RECIPROCITY OF ADDITIVE SYNERGY AND ANTAGONISM: BROMIDE AND POLYPROPYLENE GLYCOL ON COPPER

PROBLEM

A copper electrode is in adsorption equilibrium with an acid solution that contains bromide and polypropylene glycol (PPG).

(a) Derive the electrocapillary equation in terms of relative surface excesses.
(b) Show that the effect of PPG on bromide adsorption equals the effect of bromide on PPG adsorption, and state which variables are held fixed.
(c) Find what this implies for activity slopes, for fractional changes and for finite changes.
(d) Confirm the result by direct counting in an adsorption model.
(e) Evaluate the model for one state.

SOLUTION

1. Premises and conventions

The solution consists of water (W), hydrobromic acid HBr (component A), PPG of a single chain length (component B) and a monobasic acid HX (component C). Its ions are H⁺, Br⁻ and X⁻. PPG is neutral.

The interface is flat, and the temperature T and pressure p are fixed. The copper is pure, and its crystal orientation and lattice strain are fixed. Area is added by adding more of the same interface at that strain. The quantity γ is the reversible work per unit of area added in this way.

The electrode is ideally polarizable: copper does not dissolve, and no steady current crosses the interface. Copper is counted as cores Cu⁺ and electrons e⁻. Every bromine at the interface is counted as Br⁻, and every hydrogen of the acids as H⁺. With Γ_i the surface excess of species i in mol per unit area, the charge density assigned to the metal is

σ = F(Γ_Cu − Γ_e).   (1)

The interface as a whole is neutral, so that

σ/F = Γ_Br + Γ_X − Γ_H.   (2)

The potential E is measured against a hydrogen electrode at fixed hydrogen pressure. A membrane permeable to H⁺ alone joins this electrode to the solution. Both electrodes have terminals of the same metal.

Electrochemical potentials of charged species are written μ̃_i. The chemical potentials of the neutral acids are

μ_A = μ̃_H + μ̃_Br,   μ_C = μ̃_H + μ̃_X.   (3)

2. The Gibbs adsorption equation

Let U, S and N_i be the excess energy, entropy and amounts of an interface of area 𝒜, relative to two bulk phases that extend uniformly up to a dividing plane. The plane has no volume. At fixed strain,

dU = T dS + γ d𝒜 + Σ μ̃_i dN_i.   (4)

Adding identical interface multiplies U, S, 𝒜 and all N_i by the same factor and leaves T, γ and μ̃_i unchanged. Integration of (4) along this path gives

U = TS + γ𝒜 + Σ μ̃_i N_i.   (5)

Differentiate (5) and subtract (4). At constant T the remainder, divided by 𝒜, is

dγ = −Σ Γ_i dμ̃_i.   (6)

The sum runs over Cu⁺, e⁻, H⁺, Br⁻, X⁻, PPG and water.

3. Introducing the measured potential

The chemical potential of copper, μ̃_Cu + μ̃_e, is constant for the pure metal at fixed T, p and strain. Hence dμ̃_Cu = −dμ̃_e, and the two metal terms combine to

Γ_Cu dμ̃_Cu + Γ_e dμ̃_e = −(Γ_Cu − Γ_e) dμ̃_e = −(σ/F) dμ̃_e.   (7)

For the ions, use (3) to replace dμ̃_Br by dμ_A − dμ̃_H and dμ̃_X by dμ_C − dμ̃_H:

Γ_H dμ̃_H + Γ_Br dμ̃_Br + Γ_X dμ̃_X
= Γ_Br dμ_A + Γ_X dμ_C + (Γ_H − Γ_Br − Γ_X) dμ̃_H
= Γ_Br dμ_A + Γ_X dμ_C − (σ/F) dμ̃_H.   (8)

The last step uses (2).

At the hydrogen electrode, H⁺ + e⁻ ⇌ ½H₂ is in equilibrium. Let μ̃_e′ be the electrochemical potential of electrons in that electrode. Then μ̃_H + μ̃_e′ = ½μ(H₂), which is fixed, so that dμ̃_e′ = −dμ̃_H. The potential difference between like terminals is E = −(μ̃_e − μ̃_e′)/F, and therefore

dE = −(dμ̃_e + dμ̃_H)/F.   (9)

Insert (7), (8) and (9) into (6):

dγ = −σ dE − Γ_Br dμ_A − Γ_PPG dμ_B − Γ_X dμ_C − Γ_W dμ_W.   (10)

4. Eliminating water

The chemical potentials in (10) are not all independent. For a bulk solution with amounts n_i, the Gibbs–Duhem equation at constant T and p is

n_W dμ_W + n_A dμ_A + n_B dμ_B + n_C dμ_C = 0.   (11)

Solve (11) for dμ_W and insert it into (10). Each remaining coefficient becomes an excess relative to water:

Γ_A = Γ_Br − (n_A/n_W)Γ_W,
Γ_B = Γ_PPG − (n_B/n_W)Γ_W,
Γ_C = Γ_X − (n_C/n_W)Γ_W.   (12)

The electrocapillary equation is then

dγ = −σ dE − Γ_A dμ_A − Γ_B dμ_B − Γ_C dμ_C   (constant T, p and strain).   (13)

The four variables E, μ_A, μ_B and μ_C can be varied independently. The chemical potential of water follows from (11) and is not held fixed. This answers part (a).

5. The reciprocity relation

By (13), γ is a function of E, μ_A, μ_B and μ_C, with

Γ_A = −∂γ/∂μ_A,   Γ_B = −∂γ/∂μ_B.   (14)

Let the second derivatives of γ be continuous at the state considered. The order of differentiation can then be exchanged:

∂Γ_A/∂μ_B = −∂²γ/∂μ_B∂μ_A = −∂²γ/∂μ_A∂μ_B = ∂Γ_B/∂μ_A.

With the fixed variables written out, the result is

(∂Γ_A/∂μ_B) at fixed T, p, E, μ_A, μ_C
= (∂Γ_B/∂μ_A) at fixed T, p, E, μ_B, μ_C
≡ S.   (15)

Define synergy as S > 0 and antagonism as S < 0. If a small rise in μ_B increases the bromide excess, a small rise in μ_A from the same state increases the PPG excess at the same rate. If one response is negative, so is the other. Synergy and antagonism, defined by these local responses, are therefore mutual. This answers part (b).

The reference electrode belongs to the statement. Suppose that E is replaced by a potential E* against an electrode reversible to Br⁻, whose solid phases have fixed chemical potentials. Its electrons obey dμ̃_e* = dμ̃_Br, so that dE* = −(dμ̃_e − dμ̃_Br)/F. Comparison with (9) and (3) gives dE* = dE + dμ_A/F. Equation (13) becomes

dγ = −σ dE* − (Γ_A − σ/F) dμ_A − Γ_B dμ_B − Γ_C dμ_C.   (16)

At fixed E*, the partner of Γ_B in the reciprocity relation is Γ_A − σ/F. At fixed E, it is the bromide excess Γ_A itself. The following parts keep E fixed.

6. Consequences for measured changes

Activity slopes. Define activities by μ_i = μ_i° + RT ln a_i. At constant T and p, dμ_i = RT d ln a_i, and (15) becomes

∂Γ_A/∂ln a_B = ∂Γ_B/∂ln a_A = RT S.   (17)

The slopes against the activities themselves are ∂Γ_A/∂a_B = RT S/a_B and ∂Γ_B/∂a_A = RT S/a_A. They share the sign of S and, for nonzero S, differ in size when a_A ≠ a_B.

Fractional changes. For positive Γ_A and Γ_B and nonzero S, divide each response by the excess that responds:

(∂ln Γ_B/∂ln a_A)/(∂ln Γ_A/∂ln a_B) = Γ_A/Γ_B.   (18)

The component with the smaller molar excess has the larger fractional response. Mutuality thus does not mean equal percentage changes.

Finite changes. Let μ_A run from α₁ to α₂ and μ_B from β₁ to β₂, with E and μ_C fixed. Integrate (15) over this rectangle, first over μ_B on the left side and first over μ_A on the right side:

∫ [Γ_A(μ_A, β₂) − Γ_A(μ_A, β₁)] dμ_A = ∫ [Γ_B(α₂, μ_B) − Γ_B(α₁, μ_B)] dμ_B.   (19)

The left integral runs from α₁ to α₂ and the right integral from β₁ to β₂. By (14), both equal

D = −[γ(α₂, β₂) − γ(α₂, β₁) − γ(α₁, β₂) + γ(α₁, β₁)].   (20)

Two finite changes made from the corner (α₁, β₁) are integrals of S along different edges, so they need not be equal. If S has one sign on the whole rectangle and both steps are increases (α₂ > α₁ and β₂ > β₁), the two changes have the same sign. This answers part (c).

7. Direct counting in an adsorption model

Divide the surface into independent, identical patches, with N_s mol of patches per unit area. A patch has m sites, and each site holds one bromide or none. One PPG molecule can lie over the patch and leaves its bromide sites available. Adsorbed amounts are identified with the relative excesses. The rest of γ is assumed independent of μ_A and μ_B. These are assumptions of the model.

At fixed T, E and μ_C, an adsorbed bromide contributes the statistical weight x = K_A a_A, and an adsorbed PPG contributes y = K_B a_B, where K_A and K_B are constants. Each bromide beneath a PPG molecule lowers the free energy by u per mole. This multiplies the weight by

w = exp(u/RT).   (21)

Positive u means attraction, and negative u means repulsion.

A patch with j bromides has m!/[j!(m − j)!] arrangements. Their total weight is this number times xʲ without PPG, and this number times y(wx)ʲ with PPG. The binomial theorem gives the sum over all states:

ξ = (1 + x)ᵐ + y(1 + wx)ᵐ.   (22)

The probability that a patch carries PPG is the second term divided by the sum:

P = y(1 + wx)ᵐ/ξ.   (23)

Without PPG, each bromide site has weights 1 (empty) and x (filled), so its occupancy is θ₀ = x/(1 + x). Beneath PPG, the filled weight is wx, so the occupancy is θ₁ = wx/(1 + wx). Averaging over both kinds of patch gives

Γ_A = N_s m[(1 − P)θ₀ + Pθ₁],   Γ_B = N_s P.   (24)

These excesses were obtained by counting, without the exchange of derivatives used in section 5. They can therefore test (15).

From (22) and (23), the odds of finding PPG are

P/(1 − P) = y[(1 + wx)/(1 + x)]ᵐ.   (25)

The differential of the logarithm of the left side is dP/[P(1 − P)].

Vary y at fixed x. Equation (25) gives ∂P/∂ln y = P(1 − P), while θ₀ and θ₁ stay fixed. Hence

∂Γ_A/∂ln a_B = N_s m(θ₁ − θ₀)P(1 − P).   (26)

Vary x at fixed y. Since ∂ln(1 + wx)/∂ln x = θ₁ and ∂ln(1 + x)/∂ln x = θ₀, equation (25) gives ∂P/∂ln x = m(θ₁ − θ₀)P(1 − P). Hence

∂Γ_B/∂ln a_A = N_s m(θ₁ − θ₀)P(1 − P).   (27)

The right sides of (26) and (27) are identical, as (17) requires. The equality holds although one PPG molecule spans m bromide sites.

The sign follows from

θ₁ − θ₀ = x(w − 1)/[(1 + x)(1 + wx)].   (28)

For positive x and y, attraction (w > 1) produces synergy in both directions, and repulsion (w < 1) produces antagonism in both directions. For w = 1 both cross responses vanish.

The part of γ that depends on μ_A and μ_B is −N_s RT ln ξ, because γ is the excess grand potential per unit area by (5). Let both activities be multiplied by the same factor r. Dividing (20) by RT ln r gives the mean change

D/(RT ln r) = (N_s/ln r) ln{ξ(rx, ry)ξ(x, y)/[ξ(rx, y)ξ(x, ry)]}.   (29)

By (19), this is the change in Γ_A when a_B is multiplied by r, averaged over ln a_A. It is also the change in Γ_B when a_A is multiplied by r, averaged over ln a_B. This answers part (d).

8. Numerical illustration: bromide and PPG on a model copper surface

The temperature is 298.15 K. The model assumes m = 10 bromide sites per patch, an area of 0.15 nm² per site and an attraction u = 1 kJ/mol per bromide beneath PPG. The starting weights are assumed to be x = 0.5 and y = 0.2. All results below belong to this model.

Patch density: N_s = 1/(m × site area × N_A) = 1.11 × 10⁻⁶ mol/m².

Interaction factor: w = 1.50.

Site occupancies: θ₀ = 0.333 without PPG and θ₁ = 0.428 beneath PPG.

PPG probability: P = 0.481.

Equation (24) gives the starting excesses:

Γ_A = 4.19 × 10⁻⁶ mol/m² for bromide,
Γ_B = 5.32 × 10⁻⁷ mol/m² for PPG molecules.

The common cross response from (26) and (27) is

RT S = 2.62 × 10⁻⁷ mol/m² per unit of ln a.

It is positive, so the state is synergistic in both directions. By (18), the fractional response of PPG to bromide is 7.88 times the fractional response of bromide to PPG.

Now multiply one activity at a time by 2, starting from the same state:

Raising a_B: Γ_A changes by +1.77 × 10⁻⁷ mol/m², or +4.21 percent.
Raising a_A: Γ_B changes by +1.85 × 10⁻⁷ mol/m², or +34.7 percent.

Both changes are positive. Their molar sizes differ because the finite steps follow different edges of the rectangle in (19). When each change is averaged over the logarithm of the other component's activity, across the same factor of 2, both means equal

D/(RT ln r) = 1.71 × 10⁻⁷ mol/m².

The model therefore shows equal local cross responses, unequal percentage changes and equal rectangle averages, as required by (17), (18) and (19).

The two finite changes are both negative for repulsion (u < 0) and both positive for attraction (u > 0), although their sizes generally differ. Plotted against u are the change in Γ_A when a_B alone is multiplied by 2 and the change in Γ_B when a_A alone is multiplied by 2. Every step starts from x = 0.5 and y = 0.2, with T = 298.15 K, m = 10 and a site area of 0.15 nm² held fixed.

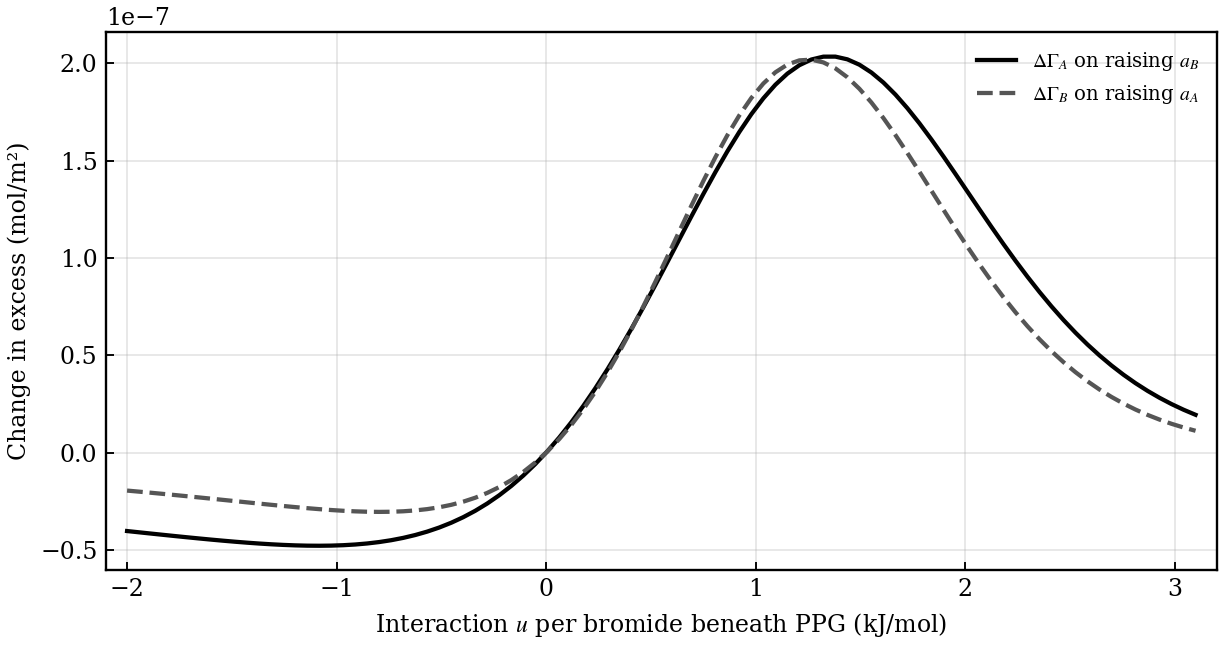

